\section*{Counting the critical points of an fcc band}

Symmetry forces the gradient of a band to vanish at certain points of the Brillouin zone. The Morse relations test whether those points can be the complete set of critical points. The first attempt below applies this test to the face-centred cubic (fcc) lattice, and \textbf{it is wrong}. At each prompt marked \textbf{Predict}, settle on an answer before reading on.

\subsection*{Premises}

Let $a$ be the cubic lattice constant, and write the wave vector as $\mathbf q=(x,y,z)=a\mathbf k/2$. The reciprocal lattice of fcc is then
\begin{equation}
\mathbf G=\pi(h_1,h_2,h_3),\qquad h_1,h_2,h_3\ \text{all even or all odd}.
\label{eq:lattice}
\end{equation}
We take a single band $E(\mathbf q)$ that is smooth everywhere, has the period of this lattice, and is invariant under the 48 operations of the cubic group $O_h$, which permute $x,y,z$ and change their signs. Wave vectors that differ by some $\mathbf G$ are called equivalent. Identifying them makes the domain of the band a 3-torus.

A critical point has $\nabla E=0$. It is nondegenerate if its Hessian, the matrix of second derivatives, has no zero eigenvalue. Its index $j$ is then the number of negative eigenvalues: 0 for a minimum, 1 or 2 for a saddle, 3 for a maximum. Call a band whose critical points are all nondegenerate a Morse band, and let $n_j$ be its number of critical points of index $j$. The 3-torus has Betti numbers $1,3,3,1$, so Morse's theorem gives
\begin{equation}
n_0\ge1,\qquad n_1\ge3,\qquad n_2\ge3,\qquad n_3\ge1,
\label{eq:bounds}
\end{equation}
and
\begin{equation}
S\equiv n_0-n_1+n_2-n_3=0.
\label{eq:euler}
\end{equation}

The fcc zone is the truncated octahedron $|x|,|y|,|z|\le\pi$, $|x|+|y|+|z|\le3\pi/2$. Its centre, a square-face centre, a hexagonal-face centre and a corner are
\begin{equation}
\Gamma=(0,0,0),\quad X=(\pi,0,0),\quad
L=\left(\tfrac{\pi}{2},\tfrac{\pi}{2},\tfrac{\pi}{2}\right),\quad
W=\left(\pi,\tfrac{\pi}{2},0\right).
\label{eq:points}
\end{equation}
Call the images of a point under $O_h$ its family. Their Hessians are related by orthogonal transformations, so a family has a single index.

\textbf{Predict.} Why must the gradient vanish at these four points?

If an operation $g$ sends $\mathbf q$ to an equivalent point, invariance and periodicity give $g\nabla E(\mathbf q)=\nabla E(\mathbf q)$. At $\Gamma$, $X$ and $L$ the inversion is such an operation, so the gradient equals its own negative. At $W$ the mirrors $x\to-x$ and $z\to-z$ remove the $x$ and $z$ components. The operation $(x,y,z)\to(z,-y,x)$ sends $W$ to $W-\pi(1,1,-1)$ and reverses the $y$ component, which therefore vanishes too.

\subsection*{The attempt (wrong)}

The question is whether a Morse band can have these four families as its complete set of critical points.

\textbf{Step 1.} Suppose it can, and give each family the sign $\sigma=(-1)^j$ of its index.

\textbf{Step 2.} The zone has one centre, 6 square faces, 8 hexagonal faces and 24 corners.

\textbf{Step 3.} The families $\Gamma$, $X$, $L$, $W$ therefore contribute $1$, $6$, $8$, $24$ to the numbers $n_j$, and
\begin{equation}
S_{\text{wrong}}=\sigma_\Gamma+6\sigma_X+8\sigma_L+24\sigma_W .
\label{eq:wrong}
\end{equation}

\textbf{Predict.} Can any choice of signs make this sum vanish?

\textbf{Step 4.} One term is odd and three are even, so the sum is odd and cannot satisfy \eqref{eq:euler}.

\textbf{Step 5 (wrong answer).} Every fcc band must have further or degenerate critical points.

\subsection*{The symptom}

\textbf{Predict.} Add the further critical points that Step 5 calls for, and count them as in Step 3. Can you bring the sum to zero?

You cannot. The zone, boundary included, is symmetric under $\mathbf q\to-\mathbf q$. Every critical point other than $\Gamma$ has a distinct partner in it with the same index, and each pair adds $\pm2$. With the $\pm1$ from $\Gamma$, the sum stays odd however many points you add. This way of counting would prove that no Morse band with cubic symmetry exists at all, so one example is enough to refute it.

Take a model band for an fcc wiring metal, with $c_x=\cos x$ and likewise for $y$ and $z$:
\begin{equation}
E=tf,\qquad f=-(c_xc_y+c_yc_z+c_zc_x)+s\,(c_x^2+c_y^2+c_z^2),
\label{eq:band}
\end{equation}
where $t>0$ and $0<s<1$. It has the cubic symmetry. It also has the right period, since a shift by $\mathbf G$ either keeps all three cosines or reverses all three. Its gradient has the component
\begin{equation}
\frac{\partial f}{\partial x}=\sin x\,(c_y+c_z-2sc_x),
\label{eq:gradient}
\end{equation}
and two more obtained by cyclic permutation.

\textbf{Predict.} In each component either the sine or the bracket must vanish. Sort the solutions by the number of vanishing sines. Does anything appear besides the four families?

\begin{itemize}
\item \emph{Three sines vanish.} Each coordinate is $0$ or $\pi$ modulo $2\pi$. The point is equivalent to $\Gamma$ if the three cosines agree, and to a member of the $X$ family otherwise.
\item \emph{Two vanish}, say those of $x$ and $z$. The remaining bracket gives $c_x+c_z=2sc_y$. The left side is $0$ or $\pm2$, and the right side is smaller than 2 in magnitude. Hence $c_x=-c_z$ and $c_y=0$, which is the $W$ family.
\item \emph{One vanishes}, say that of $x$. Subtracting the other two brackets gives $(1+2s)(c_z-c_y)=0$. With $c_y=c_z$, either bracket gives $c_x=(2s-1)c_y$. This is impossible, because $|c_x|=1$ and $|2s-1|<1$.
\item \emph{None vanishes.} The three brackets form a homogeneous linear system for the cosines, with determinant $2(1-s)(1+2s)^2\ne0$. All cosines are zero, which is the $L$ family.
\end{itemize}

There are thus no further critical points. To check for degenerate ones, differentiate \eqref{eq:gradient} again:
\begin{equation}
\frac{\partial^2 f}{\partial x^2}=c_x(c_y+c_z-2sc_x)+2s\sin^2x,\qquad
\frac{\partial^2 f}{\partial x\,\partial y}=-\sin x\sin y .
\label{eq:hessian}
\end{equation}
The Hessian is diagonal at $\Gamma$, $X$ and $W$. At $L$ it has $2s$ on the diagonal and $-1$ elsewhere. The table gives its eigenvalues, and the model's energies for the assumed values $t=2$~eV and $s=0.25$.

\begin{center}
\begin{tabular}{ccccc}
Point & $f$ & $E$ (eV) & Hessian eigenvalues of $f$ & Index\\
\hline
$\Gamma$ & $3(s-1)$ & $-4.50$ & $2(1-s)$, three times & 0\\
$L$ & $0$ & $0$ & $-2(1-s),\ 1+2s,\ 1+2s$ & 1\\
$W$ & $1+2s$ & $3.00$ & $-(1+2s),\ -(1+2s),\ 2s$ & 2\\
$X$ & $1+3s$ & $3.50$ & $-2(1+s),\ -2s,\ -2s$ & 3
\end{tabular}
\end{center}

No eigenvalue vanishes for $0<s<1$. This is a Morse band with neither further nor degenerate critical points, so Step 5 is false.

How do these indices show in the band itself? The plot follows $E$ for $t=2$~eV and $s=0.25$ along the straight segments $\Gamma$–$L$–$W$–$X$–$\Gamma$, each drawn with the same width, and the curve is flat only at these points. Between the minimum of $-4.50$~eV at $\Gamma$ and the maximum of $3.50$~eV at $X$ lie the saddles $L$ and $W$, where the path turns and the energy falls along one segment but rises along the other.

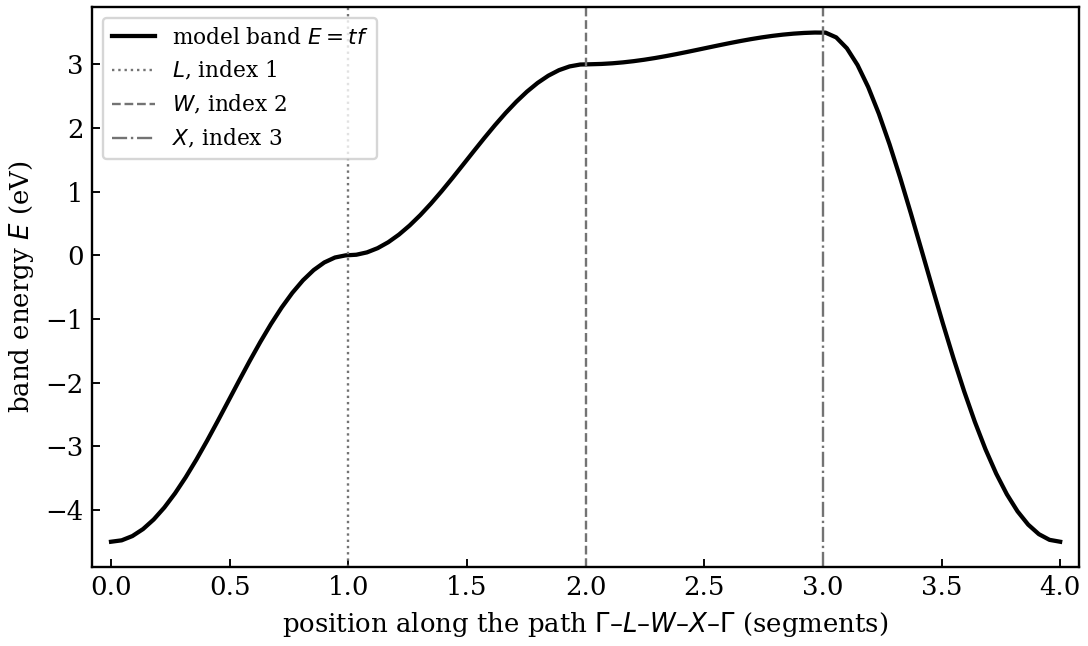

\subsection*{The faulty line}

\textbf{Predict.} Steps 1 to 4 led to a false conclusion. Which one is at fault?

It is Step 3. Step 2 describes the polyhedron correctly, and Step 4 follows from \eqref{eq:wrong}. But the $n_j$ count points of the torus, and several boundary points of the polyhedron are the same point of the torus. Step 3 counts zone-boundary points without dividing by the number of zones that share them.

Suppose a boundary point $\mathbf q$ is shared by $m$ zones, centred on $m$ reciprocal lattice points $\mathbf G$, the origin included. The $m$ points $\mathbf q-\mathbf G$ then all lie on the boundary of the central zone, and they are equivalent. If these $m$ points all belong to the family of $\mathbf q$, the $d$ members of that family on the polyhedron fall into groups of $m$ equivalent points, and the family has the weight
\begin{equation}
w=\frac{d}{m}
\label{eq:weight}
\end{equation}
on the torus. This also explains the odd sum: at $X$ and $L$, the supposed partners $\mathbf q$ and $-\mathbf q$ are a single point.

\subsection*{The mended derivation}

\textbf{Predict.} Use \eqref{eq:lattice} to find $m$ for $X$, $L$ and $W$.

A face lies between two zones. Opposite square-face centres differ by $\pi(2,0,0)$ or one of its images, and opposite hexagonal-face centres by $\pi(1,1,1)$ or one of its images. Thus $m=2$ for both $X$ and $L$.

For $W$, every component of $\mathbf G$ is a multiple of $\pi$, so an equivalent corner must have $y=\pm\pi/2$. Keeping the sign of $y$ needs even $h_i$, and reversing it needs odd $h_i$. The equivalent corners are
\begin{equation}
\left(\pi,\tfrac{\pi}{2},0\right),\quad
\left(-\pi,\tfrac{\pi}{2},0\right),\quad
\left(0,-\tfrac{\pi}{2},\pi\right),\quad
\left(0,-\tfrac{\pi}{2},-\pi\right),
\label{eq:corners}
\end{equation}
so $m=4$. The set is $\Gamma$, $3X$, $4L$, $6W$, and \eqref{eq:wrong} is replaced by
\begin{equation}
S=\sigma_\Gamma+3\sigma_X+4\sigma_L+6\sigma_W .
\label{eq:right}
\end{equation}

You can check the weights without the polyhedron. The cube $0\le x,y,z<2\pi$ holds each point of the torus twice, as $\mathbf q$ and as $\mathbf q+\pi(1,1,1)$ modulo $2\pi$. In this cube the solutions of \eqref{eq:gradient} set to zero comprise 2 points of type $\Gamma$, 6 of type $X$, 8 of type $L$ and 12 of type $W$. Halving gives $1,3,4,6$ again.

\textbf{Predict.} Which assignments of indices now satisfy both \eqref{eq:bounds} and \eqref{eq:euler}?

All four indices must occur and there are four families, so each family takes a different index. For $S=0$ the weights must split into two pairs of equal sum, and the single such split is $1+6=3+4$. The weight 1 is too small for $n_1$ or $n_2$, so $\Gamma$ is a minimum or a maximum. Then $W$ takes the other index of the same parity, and $X$ and $L$ take the remaining two in either order:

\begin{center}
\begin{tabular}{ccccc}
Minimum & Index 1 & Index 2 & Maximum & $(n_0,n_1,n_2,n_3)$\\
\hline
$\Gamma$ & $L$ & $W$ & $X$ & $(1,4,6,3)$\\
$\Gamma$ & $X$ & $W$ & $L$ & $(1,3,6,4)$\\
$X$ & $W$ & $L$ & $\Gamma$ & $(3,6,4,1)$\\
$L$ & $W$ & $X$ & $\Gamma$ & $(4,6,3,1)$
\end{tabular}
\end{center}

The band \eqref{eq:band} realises the first row, and its negative realises the third. \textbf{The fcc set $\Gamma$, $3X$, $4L$, $6W$ can satisfy the Morse relations, and it can be the complete set of critical points of a band.}

Further points are still allowed. If $s$ is moved outside the range used above, to $s=-1/2$, then \eqref{eq:gradient} and its permutations vanish at $(0,2\pi/3,2\pi/3)$, an interior point of the zone that belongs to none of the four families.

\subsection*{The size of the error}

\textbf{Predict.} For the band \eqref{eq:band}, which family contributes most to the error in $S$?

The slip doubles the weights of $X$ and $L$ and multiplies that of $W$ by four. It counts 39 critical points where there are 14, an excess of 25 and a factor of 2.79. With the indices of the model band,
\begin{equation}
S_{\text{wrong}}=1-8+24-6=11,\qquad S=1-4+6-3=0 .
\label{eq:compare}
\end{equation}
Each family adds $\sigma(d-w)$ to the difference. Taking $L$, $W$ and $X$ in that order,
\begin{equation}
S_{\text{wrong}}-S=-(8-4)+(24-6)-(6-3)=11,
\label{eq:error}
\end{equation}
so the corners contribute most. The conclusion is reversed as well: the attempt demands further or degenerate points of a band that has none.

\subsection*{The same test on the other cubic lattices}

Keep the premises on the band and change the reciprocal lattice. For the simple cubic lattice, $\mathbf G=\pi(h_1,h_2,h_3)$ with any integers. The families of $X=(\pi/2,0,0)$, $M=(\pi/2,\pi/2,0)$ and $R=(\pi/2,\pi/2,\pi/2)$ have 6, 12 and 8 members, and inversion makes them critical.

For the body-centred cubic (bcc) lattice, $h_1+h_2+h_3$ must be even. The families of $H=(\pi,0,0)$, $P=(\pi/2,\pi/2,\pi/2)$ and $N=(\pi/2,\pi/2,0)$ have 6, 8 and 12 members. Inversion makes $H$ and $N$ critical, and the half-turns about the cube axes do so for $P$.

\textbf{Predict.} Divide by the sharing. For which lattice can these points, together with $\Gamma$, be the complete set?

In the simple cubic case, reversing any nonzero coordinate of $X$, $M$ or $R$ gives an equivalent point, so $m=2,4,8$. The set is $\Gamma$, $3X$, $3M$, $R$. The band $-(\cos2x+\cos2y+\cos2z)$ is critical where each coordinate is $0$ or $\pi/2$ modulo $\pi$, and its index is the number of coordinates equal to $\pi/2$. Its counts are $(1,3,3,1)$, which satisfy \eqref{eq:bounds} and \eqref{eq:euler}.

In the bcc case all six $H$ points are equivalent, two $P$ points are equivalent when they differ in two signs, and each $N$ point is equivalent to its negative. Thus $m=6,4,2$, and the set is $\Gamma$, $H$, $2P$, $6N$. For any choice of signs,
\begin{equation}
|\sigma_\Gamma+\sigma_H+2\sigma_P+6\sigma_N|\ge6-1-1-2=2,
\label{eq:bcc}
\end{equation}
so \eqref{eq:euler} cannot hold for this set alone. A smooth bcc band with full cubic symmetry must have a degenerate critical point or at least two further critical points.